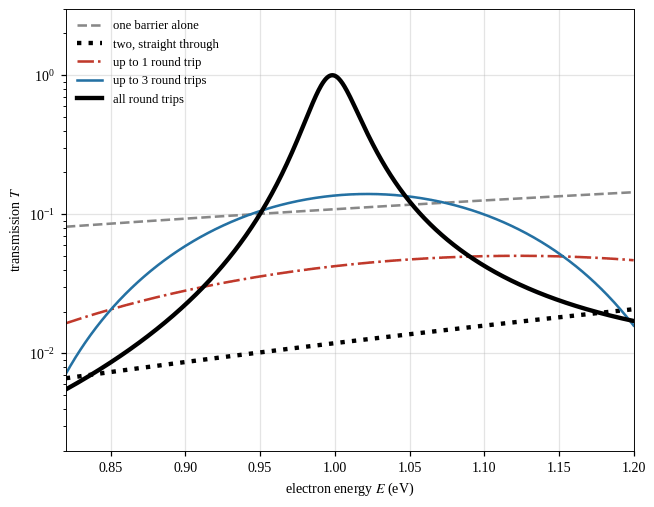

An electron meets two identical thin oxide barriers with a silicon well between them. The curves come from an ideal one-dimensional effective-mass model in which nothing is absorbed and the wave never loses its phase. One barrier transmits a fraction $T_1$ and reflects $R_1=1-T_1$.

Inside the well the wave can bounce back and forth before it leaves. Each extra round trip involves two reflections, so it multiplies the outgoing amplitude by $R_1e^{i\varphi}$, where $\varphi$ is the total phase gained per trip. Three of the curves stop the count early: after zero, one or three round trips.

## Exercise

**(a)** Find the energy at which the thick solid curve peaks. Read the grey dashed and black dotted curves there. How are the two values related, and why?

**(b)** Stay at this energy and allow one round trip. Predict the transmission in two ways: by adding the probabilities of the two paths, and by adding their amplitudes with $\varphi=0$. Which prediction does the red curve support?

**(c)** Continue with the successful rule. Predict the transmission for up to three round trips and for all of them, and check both against the figure. How many round trips are needed to reach half of the final value?

**(d)** Move to the crossing of the dotted and thick solid curves near the right edge. Find $\varphi$ there, between 0 and 180°. Then follow the four two-barrier curves at this energy in order of increasing round trips, and explain the sequence.

## Solution

**(a)** The peak lies at about 1.00 eV. There the grey curve gives $T_1\approx0.11$ and the dotted one about 0.012, which is $T_1^2$. A wave that goes straight through passes each barrier once, so its transmission is the product of two equal factors.

**(b)** With $R_1\approx0.89$, the path with one round trip has $R_1^2$ times the probability of the direct path. Adding probabilities gives

$$T_1^2(1+R_1^2)\approx0.0121\times1.79\approx0.022 .$$

Adding amplitudes in phase gives

$$T_1^2(1+R_1)^2\approx0.0121\times3.57\approx0.043 .$$

The red curve at the peak energy agrees with the second value and is about twice the first. The paths interfere, and here they do so constructively.

**(c)** Three round trips mean four amplitudes:

$$T_1^2(1+R_1+R_1^2+R_1^3)^2\approx0.0121\times(3.39)^2\approx0.14 ,$$

which is where the blue curve passes. For $N$ round trips the geometric series gives

$$T=T_1^2\left(\frac{1-R_1^{N+1}}{1-R_1}\right)^2=\left(1-R_1^{N+1}\right)^2,$$

because $1-R_1=T_1$. As $N$ grows, $T_1$ drops out of the limit and $T\to1$, the height of the thick curve. More opaque barriers would weaken every single contribution, but more contributions would count, and for identical barriers the two effects cancel exactly.

Half transmission needs $R_1^{N+1}\le1-\sqrt{0.5}=0.293$, so

$$N+1\ge\frac{\ln0.293}{\ln0.89}\approx10.5 .$$

That means eleven amplitudes, or ten round trips. The blue curve is still an early stage of the peak.

**(d)** With all round trips included, the series sums to

$$T=\frac{T_1^2}{|1-R_1e^{i\varphi}|^2}.$$

At the crossing this equals $T_1^2$, so the denominator is 1:

$$1+R_1^2-2R_1\cos\varphi=1\quad\Rightarrow\quad\cos\varphi=\frac{R_1}{2}.$$

The grey curve there gives $T_1\approx0.14$, hence $R_1\approx0.86$, $\cos\varphi\approx0.43$ and $\varphi\approx65^\circ$.

Now follow the curves from dotted to red to blue to thick black: the transmission first rises, then falls back to its starting value. Draw each amplitude as an arrow, turned by 65° from the one before and shortened by the factor 0.86. The first round trip still points partly along the direct wave and helps it. The second and third are turned by about 130° and 195°, so together they pull the sum back. The whole series ends with an arrow as long as the direct one alone.

Beyond this crossing, the thick curve lies below the dotted one: there, the complete set of round trips makes the pair of barriers more opaque than the direct path alone would suggest.